Dear colleague,

Here is the growth rate of silicon from silane, worked out for your conditions in a model where adsorbed hydrogen blocks the sites that silane needs.

## The problem

Silicon grows epitaxially at 600 °C, that is $T$ = 873.15 K, under a silane pressure $p$ = 0.001 mbar = 0.10 Pa. The mass of an SiH₄ molecule is $m$ = 32.12 amu. My results hold under four premises.

1. At the wafer, silane is an ideal gas of pressure $p$ with a Maxwell velocity distribution at the wafer temperature. It does not react in the gas phase.
2. The surface has $N_s$ sites per area, each either free or holding one H atom. The occupied fraction $\theta$ is uniform, and the sites are occupied independently of one another.
3. An arriving molecule needs two free sites and sticks with probability $S_0(1-\theta)^2$. It then decomposes at once. Its Si atom joins the crystal, leaving $N_s$ unchanged, and its four H atoms spread onto free sites.
4. Hydrogen leaves in pairs, at a rate of $D\theta^2$ molecules of H₂ per area and time, and does not return. The coefficient is $D=N_s\nu\exp(-E_d/k_BT)$, where $k_B$ is Boltzmann's constant.

The following parameters are assumed, and I take them to be independent of temperature and coverage. The numbers that follow from them belong to this model surface.

| Assumed parameter | Value |
|---|---|
| Sticking probability on the bare surface, $S_0$ | 0.01 |
| Site density, $N_s$ | 7 × 10¹⁴ cm⁻² |
| Desorption prefactor, $\nu$ | 10¹³ s⁻¹ |
| Desorption energy, $E_d$ | 2.2 eV |
| Atom density of the film, $\rho$ | 5 × 10²² cm⁻³ |

We want to find:

- (a) the silane flux onto the wafer and the coefficient $D$;
- (b) the steady hydrogen coverage and growth rate;
- (c) the limits at low and high flux, and the pressure at which the rate reaches 0.9 of its upper limit;
- (d) the relaxation time of the coverage;
- (e) the changes of pressure and of temperature that each shift the rate by 1 %.

## (a) Supply and desorption

The flux $F$ is the number density $p/k_BT$ times the normal velocity $v$, averaged over the Maxwell distribution with the molecules moving towards the wafer counted:

$$F=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .$$

With $m$ = 5.33 × 10⁻²⁶ kg and $k_BT$ = 1.21 × 10⁻²⁰ J = 0.0752 eV, the denominator is 6.36 × 10⁻²³ kg m/s. Hence

$F$ = (0.10 Pa)/(6.36 × 10⁻²³ kg m/s) = 1.57 × 10²¹ m⁻² s⁻¹ = 1.57 × 10¹⁷ cm⁻² s⁻¹.

A bare surface would capture $FS_0$ = 1.57 × 10¹⁵ cm⁻² s⁻¹ of this flux.

For desorption, $E_d/k_BT$ = 29.24, so that $\nu\exp(-E_d/k_BT)$ = 2.00 s⁻¹ and

$D$ = (7 × 10¹⁴ cm⁻²)(2.00 s⁻¹) = 1.40 × 10¹⁵ cm⁻² s⁻¹.

## (b) Coverage and growth rate

Each molecule that sticks adds one Si atom, so the growth flux, in atoms per area and time, is

$$R=FS_0(1-\theta)^2 .$$

The same molecule brings four H atoms, and each desorbing H₂ removes two. The hydrogen balance is therefore

$$N_s\frac{d\theta}{dt}=4FS_0(1-\theta)^2-2D\theta^2 . \tag{1}$$

The right side is positive at $\theta=0$, negative at $\theta=1$, and strictly decreasing in between. There is thus one steady coverage, and the surface approaches it from any starting value. Setting the right side to zero and taking the positive square root gives

$$\frac{\theta}{1-\theta}=x,\qquad x\equiv\sqrt{\frac{2FS_0}{D}},\qquad \theta=\frac{x}{1+x}. \tag{2}$$

Since $1-\theta=1/(1+x)$, the steady growth flux is

$$\boxed{R=\frac{FS_0}{\left(1+\sqrt{2FS_0/D}\right)^2}} \tag{3}$$

and the film thickens at the speed $G=R/\rho$.

The units of $FS_0$ and $D$ cancel in $x$. For your conditions $2FS_0/D$ = 2.24, so $x$ = 1.50 and $\theta$ = 0.600. Then

$R$ = (1.57 × 10¹⁵ cm⁻² s⁻¹)/6.24 = 2.52 × 10¹⁴ cm⁻² s⁻¹,

$G$ = (2.52 × 10¹⁴ cm⁻² s⁻¹)/(5 × 10²² cm⁻³) = 5.04 × 10⁻⁹ cm/s = **0.0504 nm/s**.

## (c) The two limits

At low flux, $x\ll1$, the surface is nearly bare and equation (3) tends to $R=FS_0$: the supply of silane sets the rate. At high flux, $x\gg1$, the denominator tends to $2FS_0/D$ and $R$ tends to $D/2$. The surface is then nearly full, and two H₂ molecules must leave for each Si atom added.

In the steady state, equation (1) lets us write the rate in terms of either limit:

$$R=FS_0(1-\theta)^2=\frac{D}{2}\,\theta^2 . \tag{4}$$

The rate therefore lies below both. For your conditions the limiting speeds are $FS_0/\rho$ = 0.315 nm/s and $G_\infty=D/2\rho$ = 0.140 nm/s. They exceed $G$ by factors of 6.24 and 2.78.

The two limiting expressions are equal at $x=1$, where $\theta=1/2$ and $R=D/8$. This happens at the pressure

$$p_*=\frac{D\sqrt{2\pi mk_BT}}{2S_0},$$

which is 0.0446 Pa, or 4.46 × 10⁻⁴ mbar. At fixed temperature $x^2=p/p_*$, and your pressure lies above $p_*$, on the side where more than half of the sites are blocked.

How far from $p_*$ must the pressure be before one of the limits describes the growth? The plot shows $G$ against $p$ at 600 °C with the assumed parameters, together with the lower of the two limiting speeds, $FS_0/\rho$ below $p_*$ and $G_\infty$ above it. The gap is widest at $p_*$, a factor of 4, and closes only over several decades of pressure on either side, so neither limit will do at your pressure of 0.001 mbar.

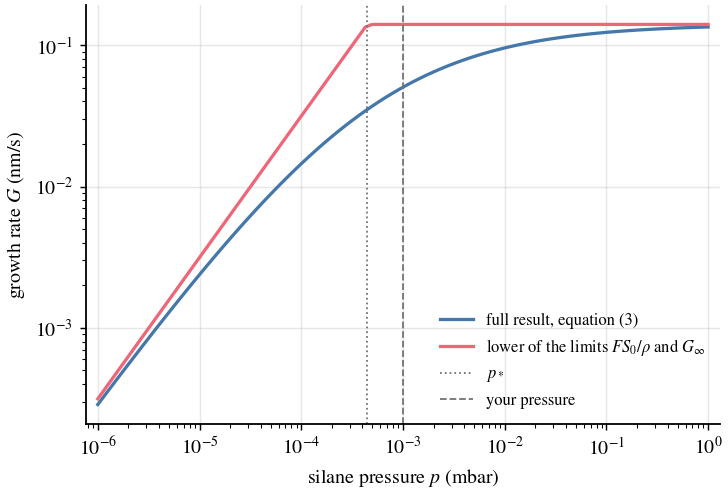

By equation (4), the rate is a fraction $f$ of $D/2$ when $\theta=\sqrt f$. Equation (2) turns this into the pressure

$$p_f=p_*\left(\frac{\sqrt f}{1-\sqrt f}\right)^2 .$$

For $f$ = 0.9 the model requires $p_f$ = 342 $p_*$ = 0.152 mbar. You would raise the pressure by a factor of 152 to gain a factor of 2.50 in growth rate.

## (d) Relaxation of the coverage

Let the coverage depart from its steady value by a small amount $\delta\theta$. To first order, equation (1) becomes

$$N_s\frac{d\,\delta\theta}{dt}=-\left[8FS_0(1-\theta)+4D\theta\right]\delta\theta=-4Dx\,\delta\theta ,$$

where I used $2FS_0=Dx^2$ and equation (2). The departure decays exponentially with the time constant

$$\tau=\frac{N_s}{4Dx}.$$

Here $\tau$ = (7 × 10¹⁴ cm⁻²)/(8.40 × 10¹⁵ cm⁻² s⁻¹) = 0.0833 s, while the time to deposit one layer of $N_s$ atoms per area is $N_s/R$ = 2.78 s. The ratio of the two times is $R/(4Dx)=\theta(1-\theta)/8$. Because $\theta(1-\theta)\le 1/4$, the relaxation time is at most $1/32$ of the layer time at any pressure and temperature of the model.

## (e) Sensitivity to pressure and temperature

Take the logarithm of equation (3), $\ln R=\ln(FS_0)-2\ln(1+x)$, and use $d\ln x=\tfrac12(d\ln F-d\ln D)$. With $x/(1+x)=\theta$ this gives

$$d\ln R=(1-\theta)\,d\ln F+\theta\,d\ln D .$$

At fixed temperature $F$ is proportional to $p$ and $D$ is constant, so the reaction order in silane equals the fraction of free sites:

$$n\equiv\left(\frac{\partial\ln R}{\partial\ln p}\right)_T=1-\theta . \tag{5}$$

At fixed pressure $F$ is proportional to $T^{-1/2}$, and $d\ln D/dT=E_d/k_BT^2$. The apparent activation energy is then

$$E_a\equiv k_BT^2\left(\frac{\partial\ln R}{\partial T}\right)_p=\theta E_d-\tfrac12(1-\theta)\,k_BT . \tag{6}$$

For your conditions $n$ = 0.400 and $E_a$ = 1.30 eV. To first order, a relative change $\varepsilon$ = 1 % in the rate results from a relative pressure change $\varepsilon/n$ = 2.5 %, or from a temperature change

$\delta T=\varepsilon\,k_BT^2/E_a$ = 1 % × (65.7 eV K)/(1.30 eV) = 0.50 K.

Equations (2), (3), (5) and (6) give the following pressure series at 600 °C.

| $p$ (mbar) | $\theta$ | $G$ (nm/s) | $n$ | $E_a$ (eV) |
|---|---|---|---|---|
| 1 × 10⁻⁵ | 0.130 | 0.00238 | 0.870 | 0.254 |
| 1 × 10⁻⁴ | 0.321 | 0.0145 | 0.679 | 0.682 |
| 0.001 | 0.600 | 0.0504 | 0.400 | 1.30 |
| 0.01 | 0.826 | 0.0956 | 0.174 | 1.81 |
| 0.1 | 0.937 | 0.123 | 0.0626 | 2.06 |

The apparent activation energy rises with pressure although $E_d$ is fixed, because the coverage rises.

A pressure series of your own at one temperature would let you replace my values of $S_0$ and $D$ at that temperature. From equation (4) and $1/\theta=1+\sqrt{p_*/p}$,

$$\frac{1}{\sqrt G}=\frac{1}{\sqrt{G_\infty}}\left(1+\sqrt{\frac{p_*}{p}}\right).$$

Under the four premises, your values of $G^{-1/2}$ plotted against $p^{-1/2}$ fall on a straight line. The intercept is $G_\infty^{-1/2}$ and gives $D=2\rho G_\infty$. The squared ratio of slope to intercept is $p_*$, and from it you obtain $S_0=D\sqrt{2\pi mk_BT}/(2p_*)$.

With best wishes